# Khalfin's theorem: a trap level inferred from its decay

## 1. Problem and data

An Rb atom of mass $m$ = 86.9 amu is prepared at $t=0$ in the single level $|d\rangle$ of a shallow optical trap and leaks into a straight guide. The Hamiltonian $H$ is time independent, and there is no other loss. The survival amplitude and probability are

$$a(t)=\langle d|e^{-iHt/\hbar}|d\rangle=\int\rho(E)\,e^{-iEt/\hbar}\,dE,\qquad P(t)=|a(t)|^2 ,$$

where $\rho\ge0$ is the energy density of $|d\rangle$, normalised to 1.

The following readings of $P$ are made for the exercise and rounded as data are.

| $i$ | $t_i$ (ms) | $P_i$ | relative error |
|---|---|---|---|
| 1 | 5 | 0.32 | 0.04 |
| 2 | 15 | 0.031 | 0.04 |
| 3 | 120 | 2.8 × 10⁻⁷ | 0.08 |
| 4 | 180 | 7.5 × 10⁻⁸ | 0.08 |
| 5 | 270 | 2.4 × 10⁻⁸ | 0.08 |

Write $\ell_i=\ln P_i$. The errors of the $\ell_i$ are independent, with zero mean and standard deviation equal to the relative error: $\sigma_e$ for the two early readings, $\sigma_l$ for the three late ones. The times carry no error, and the late ones form a geometric sequence. Errors are propagated to first order.

**Task.** Find the threshold exponent of $\rho$, the energy of the level and its coupling to the guide, each with its error.

## 2. Khalfin's theorem

Premise: $\rho$ is square integrable and vanishes below an energy $E_0$.

The Paley–Wiener theorem states that the Fourier transform of a nonzero square-integrable function vanishing on a half-line has a convergent logarithmic integral. With any time unit $t_0$ and $s=t/t_0$,

$$\int_{-\infty}^{\infty}\frac{\big|\ln|a(st_0)|\big|}{1+s^2}\,ds<\infty . \tag{1}$$

Suppose $P(t)\le Ke^{-\gamma t}$ for all $t$ beyond some time, with constants $K,\gamma>0$. Then $\big|\ln|a|\big|\ge(\gamma t_0s-\ln K)/2$ at large $s$. Since

$$\int_0^S\frac{s\,ds}{1+s^2}=\tfrac12\ln(1+S^2)$$

grows without bound, (1) is violated. Hence **no decaying exponential bounds $P$ at all long times.**

Condition (1) does not single out a power law. A decay $|a|=\exp(-|s|^\beta)$ with $0<\beta<1$ passes it, because

$$\int_0^\infty\frac{s^\beta\,ds}{1+s^2}=\frac{\pi}{2\cos(\pi\beta/2)} .$$

The form of the tail requires a further premise on $\rho$.

## 3. The threshold fixes the tail

Put $w=E-E_0$. Premises:

- There is no bound state.
- $\rho=w^\nu f(w)$ with $\nu>-1$, $f$ smooth for $w\ge0$, and $f(0)=A>0$.
- Away from threshold, $\rho$ and all its derivatives are integrable and vanish at infinity.

Repeated integration by parts shows that a smooth piece of $\rho$ away from threshold contributes less than any power of $1/t$ at long times. At threshold, split off $Aw^\nu e^{-\eta w}$ with any $\eta>0$. Its transform follows from

$$\int_0^\infty w^\nu e^{-\eta w-iwt/\hbar}\,dw=\frac{\Gamma(\nu+1)}{(\eta+it/\hbar)^{\nu+1}} .$$

The remainder starts as $w^{\nu+1}$ and contributes $O(t^{-\nu-2})$, by Erdélyi's lemma on the endpoints of Fourier integrals. For $t\to\infty$, therefore,

$$a(t)\simeq A\,\Gamma(\nu+1)\,e^{-i\pi(\nu+1)/2}\,e^{-iE_0t/\hbar}\left(\frac{\hbar}{t}\right)^{\nu+1},\qquad P\propto t^{-2\nu-2}. \tag{2}$$

The slope of the tail on logarithmic axes gives $\nu$, and its height gives $A$.

## 4. Model of trap and guide

The guide is assumed to have one transverse mode, a flat potential for $x>0$ and a hard wall at $x=0$. Its threshold is the zero of energy, $E_0=0$. Its states $|E\rangle$ are proportional to $\sin kx$, with $E=\hbar^2k^2/2m$, and are normalised to $\delta(E-E')$. Take

$$H=\varepsilon_b|d\rangle\langle d|+\int_0^\infty\! dE\,\Big[E\,|E\rangle\langle E|+V(E)\,|E\rangle\langle d|+V^*(E)\,|d\rangle\langle E|\Big].$$

For a coupling localised near the wall, with nonzero first moment in $x$, the overlap with $\sin kx$ is proportional to $k$ at small $k$. With $dk/dE\propto1/k$ this gives $|V|^2\propto\sqrt E$. The model assumes

$$|V(E)|^2=\frac g\pi\sqrt E$$

up to a cutoff. The parameter $g^2$ is an energy. All values inferred below belong to this model.

**Projection.** Split $(z-H)|\psi\rangle=|d\rangle$ with the projector $|d\rangle\langle d|$ and its complement. The complement gives $\langle E|\psi\rangle=V(E)\langle d|\psi\rangle/(z-E)$. Substitution leaves a closed equation for $G(z)=\langle d|\psi\rangle$:

$$G(z)=\frac1{z-\varepsilon_b-\Sigma(z)},\qquad \Sigma(z)=\int\frac{|V(E)|^2}{z-E}\,dE .$$

Send the cutoff to infinity while holding the shifted level $\varepsilon=\varepsilon_b+\Sigma(0)$ fixed. With the principal square root,

$$\Sigma(z)-\Sigma(0)=\frac g\pi\int_0^\infty\sqrt E\left(\frac1{z-E}+\frac1E\right)dE=g\sqrt{-z},$$

so $G^{-1}=z-\varepsilon-g\sqrt{-z}$.

Assume $0<g^2<2\varepsilon$. For negative real $z$ all three terms of $G^{-1}$ are negative, so there is no bound state. At $z=E+i0$ the root is $-i\sqrt E$, and

$$\rho(E)=-\frac1\pi\,\mathrm{Im}\,G(E+i0)=\frac g\pi\,\frac{\sqrt E}{(E-\varepsilon)^2+g^2E}. \tag{3}$$

This density meets the premises of Sections 2 and 3, with $\nu=1/2$ and $A=g/(\pi\varepsilon^2)$.

## 5. Pole and tail

Define

$$\omega=\varepsilon/\hbar,\qquad g=2\sqrt\varepsilon\,\sin\theta,\qquad u=E/\varepsilon,\qquad \tau=\omega t .$$

The assumed range of $g$ is $0<\theta<\pi/4$. Equation (3) gives

$$a=\frac{2\sin\theta}{\pi}\int_0^\infty\frac{\sqrt u\;e^{-iu\tau}\,du}{(u-e^{-2i\theta})(u-e^{2i\theta})} .$$

For $t>0$, turn the path onto the negative imaginary axis. The arc contributes nothing, since the integrand falls at least as $|u|^{-3/2}$. The pole at $u=e^{-2i\theta}$ is enclosed clockwise. Thus $a=a_p+a_c$, with the pole term

$$a_p=\frac{e^{-i\theta}}{\cos\theta}\,\exp\!\big(-i\tau e^{-2i\theta}\big) \tag{4}$$

and, from $u=-iy/\tau$, the threshold term

$$a_c=\frac{e^{-3\pi i/4}\sin\theta}{\sqrt\pi\,\tau^{3/2}}\,F(\tau),\qquad F=\frac2{\sqrt\pi}\int_0^\infty\frac{\sqrt y\,e^{-y}\,dy}{1-y^2/\tau^2+2i(y/\tau)\cos2\theta}. \tag{5}$$

The denominator is bounded away from zero, so $F\to1$ as $\tau\to\infty$ by dominated convergence. This reproduces (2). The two limiting forms are

$$|a_p|^2=\frac{e^{-\gamma t}}{\cos^2\theta},\qquad \gamma=2\omega\sin2\theta, \tag{6}$$

$$|a_c|^2\simeq\frac C{t^3},\qquad C=\frac{\sin^2\theta}{\pi\omega^3}=\frac{g^2}{4\pi\hbar\omega^4}. \tag{7}$$

The inversion uses (6) for the early readings and the power law for the late ones. Section 8 computes the bias that this choice causes.

## 6. Inversion

**Shape of the tail.** For a power law at geometrically spaced times, $Q=\ell_3-2\ell_4+\ell_5$ vanishes. Its standard deviation is $\sqrt6\,\sigma_l$. The data give $Q$ = 0.18 ± 0.20, within one standard deviation of zero. An exponential through readings 3 and 5 would give

$$Q=(\ell_5-\ell_3)\,\frac{t_3-2t_4+t_5}{t_5-t_3},$$

which is -0.49, more than three standard deviations from the data.

**Exponent.** The least-squares slope through three equally weighted, equally spaced points is the slope between the outer two. By (2),

$$\nu=\frac{\ell_3-\ell_5}{2\ln(t_5/t_3)}-1,\qquad \sigma_\nu=\frac{\sigma_l}{\sqrt2\,\ln(t_5/t_3)} .$$

The result is $\nu$ = 0.51 ± 0.07. It lies within one standard deviation of $1/2$ and more than six from both 0 and 1. From here on, $\nu$ is fixed at the model's value $1/2$.

**Rate and height.** Equation (6) and a least-squares fit of $\ln C$ in (7) give

$$\gamma=\frac{\ell_1-\ell_2}{t_2-t_1},\qquad C=(P_3P_4P_5)^{1/3}\,t_4^3 . \tag{8}$$

Hence $\gamma$ = 233 s⁻¹ and $C$ = 4.64 × 10⁻¹⁰ s³.

**Model parameters.** Eliminating $\omega$ between (6) and (7) leaves

$$C\gamma^3=\frac8\pi\sin^2\theta\,\sin^32\theta . \tag{9}$$

The right side rises monotonically from 0 to $4/\pi$ on $0<\theta<\pi/4$. A solution therefore exists and is unique if $0<C\gamma^3<4/\pi$. The data give $C\gamma^3$ = 0.00590, so $\theta$ = 0.200. Then $\omega=\gamma/(2\sin2\theta)$ and $g^2=4\varepsilon\sin^2\theta$ yield

- $\varepsilon/\hbar$ = 300 s⁻¹, or $\varepsilon/k_B$ = 2.29 × 10⁻⁹ K;
- $g^2/\hbar$ = 47.3 s⁻¹.

The rate $\gamma$ fixes one combination of level and coupling. The height of the tail separates them.

**Derived quantities.** The real part of the pole energy is $\varepsilon\cos2\theta$. An atom with this energy moves along the guide at

$$v=\sqrt{2\varepsilon\cos2\theta/m},$$

which is 0.636 mm/s.

Define the crossover time $t_\times$ as the later time at which the forms (6) and (7) are equal. With $\xi=\gamma t_\times$,

$$\xi^3e^{-\xi}=C\gamma^3\cos^2\theta,\qquad \xi>3 . \tag{10}$$

The root is $\xi$ = 12.8, so $t_\times$ = 54.9 ms. Each form has there fallen to 2.8 × 10⁻⁶.

## 7. Propagation of errors

Varying (8) gives

$$\delta\ln\gamma=\frac{\delta\ell_1-\delta\ell_2}{\ell_1-\ell_2},\qquad \delta\ln C=\frac{\delta\ell_3+\delta\ell_4+\delta\ell_5}3 . \tag{11}$$

The relative errors are $\sigma_\gamma=\sqrt2\,\sigma_e/(\ell_1-\ell_2)$ = 2.4 % and $\sigma_C=\sigma_l/\sqrt3$ = 4.6 %. They are independent, because they come from different readings.

The logarithmic derivative of (9) gives

$$\delta\theta=\frac{\delta\ln C+3\,\delta\ln\gamma}{D},\qquad D=2\cot\theta+6\cot2\theta .$$

The other variations follow from (6), (7), the definition of $v$, and (10):

$$\delta\ln\varepsilon=\delta\ln\gamma-2\cot2\theta\;\delta\theta,\qquad \delta\ln g^2=\delta\ln C+4\,\delta\ln\varepsilon,$$

$$\delta\ln v=\tfrac12\,\delta\ln\varepsilon-\tan2\theta\;\delta\theta,\qquad (3-\xi)\,\delta\ln\xi=(D-2\tan\theta)\,\delta\theta .$$

Also $\delta\ln t_\times=\delta\ln\xi-\delta\ln\gamma$. Each quantity $X$ thus obeys

$$\delta\ln X=c_\gamma\,\delta\ln\gamma+c_C\,\delta\ln C,\qquad \sigma_X^2=c_\gamma^2\sigma_\gamma^2+c_C^2\sigma_C^2 , \tag{12}$$

where $\sigma_X$ is its relative error. Abbreviate

$$b=\frac{2\cot2\theta}D,\qquad b'=b+\frac{2\tan2\theta}D,\qquad \kappa=\frac{1-2\tan\theta/D}{\xi-3} .$$

At the inferred point, $D$ = 24.1, $b$ = 0.197, $b'$ = 0.232 and $\kappa$ = 0.100.

| $X$ | $c_\gamma$ | $c_C$ | $\sigma_X$ (%) |
|---|---|---|---|
| $\theta$ | $3/(\theta D)$ | $1/(\theta D)$ | 1.8 |
| $\varepsilon$ | $1-3b$ | $-b$ | 1.3 |
| $g^2$ | $4(1-3b)$ | $1-4b$ | 4.1 |
| $v$ | $(1-3b')/2$ | $-b'/2$ | 0.65 |
| $t_\times$ | $-1-3\kappa$ | $-\kappa$ | 3.2 |

The level energy has a smaller relative error than either $\gamma$ or $C$. For $\theta\to0$ one finds $b\to1/5$, so $\varepsilon\propto\gamma^{2/5}C^{-1/5}$ in that limit: the height of the tail enters through its fifth root.

The errors of $\varepsilon$ and $g^2$ share their sources. By (12),

$$\mathrm{cov}(\ln\varepsilon,\ln g^2)=4(1-3b)^2\sigma_\gamma^2-b(1-4b)\,\sigma_C^2 ,$$

which corresponds to a correlation coefficient of 0.55.

## 8. Bias of the limiting forms

Evaluate the full amplitude, (4) plus (5), at the inferred parameters. Let $r_i$ be the logarithm of $|a_p+a_c|^2$ divided by the limiting form used for reading $i$.

| $i$ | reading $P_i$ | $\lvert a_p+a_c\rvert^2$ | $r_i$ |
|---|---|---|---|
| 1 | 0.32 | 0.318 | -0.018 |
| 2 | 0.031 | 0.0318 | 0.013 |
| 3 | 2.8 × 10⁻⁷ | 2.67 × 10⁻⁷ | -0.005 |
| 4 | 7.5 × 10⁻⁸ | 7.93 × 10⁻⁸ | -0.004 |
| 5 | 2.4 × 10⁻⁸ | 2.35 × 10⁻⁸ | -0.002 |

The full amplitude reproduces each of the five readings within its error.

The plot below shows $|a_p+a_c|^2$ at $\theta$ = 0.200 and $\omega$ = 300 s⁻¹, together with the readings and the power law (7). The two early readings lie on the nearly exponential decay and the three late ones on the $t^{-3}$ tail. Around $t_\times$ = 54.9 ms the pole and threshold terms are comparable and interfere, so neither limiting form holds there.

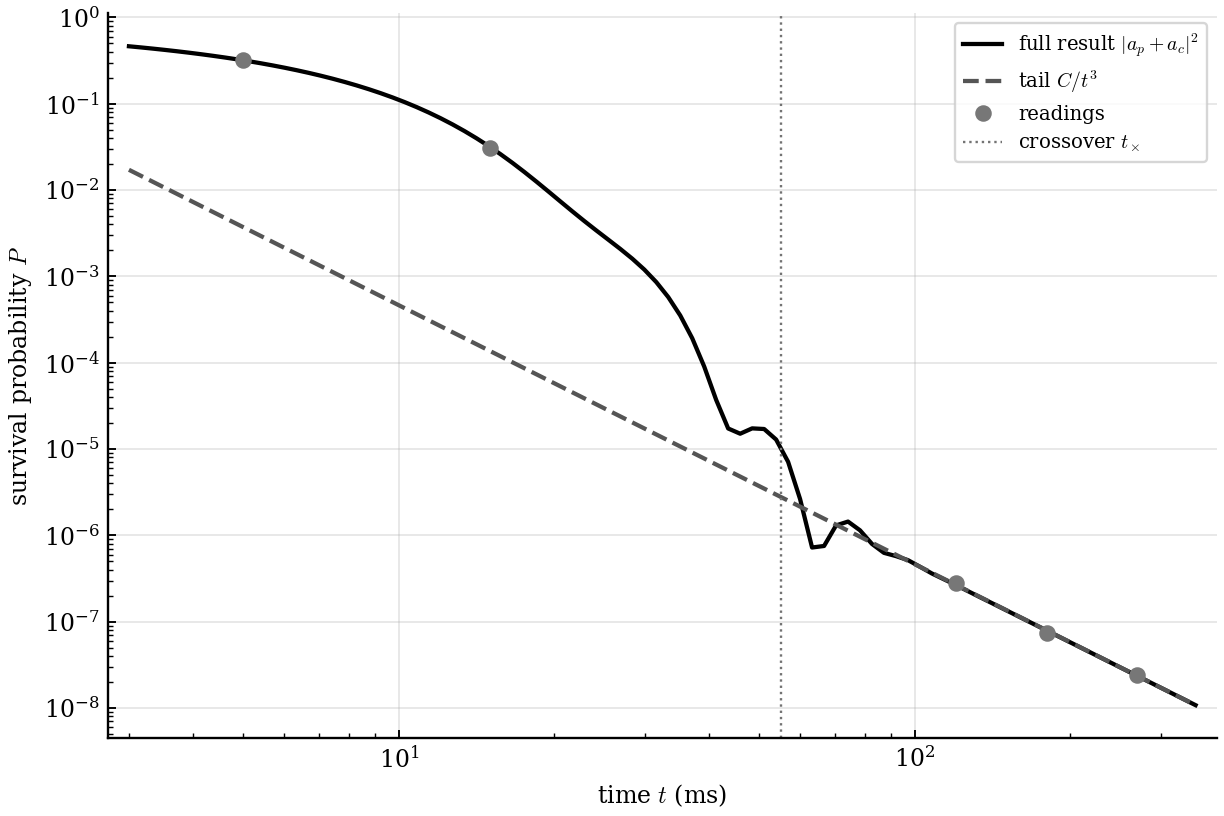

For the early readings write $a_c/a_p=qe^{i\varphi}$, so that

$$r=\ln(1+2q\cos\varphi+q^2).$$

At $t_1$, $q$ = 0.056 and $\cos\varphi$ = -0.18. At $t_2$, $q$ = 0.056 and $\cos\varphi$ = 0.09. Both cosines are below $1/3$ in magnitude, so the interference is reduced by the phases at these particular times.

The omitted terms act on the inversion as shifts $\delta\ell_i=r_i$. Equations (11) and (12) turn them into first-order biases, defined as estimate minus true value: −1.3 % in $\gamma$, −0.34 % in $C$, −0.47 % in $\varepsilon$ and −2.2 % in $g^2$. Each is smaller in magnitude than the corresponding standard deviation.

With the statistical errors of (12), the model's parameters are $\varepsilon/\hbar$ = (300 ± 4) s⁻¹ and $g^2/\hbar$ = (47.3 ± 1.9) s⁻¹.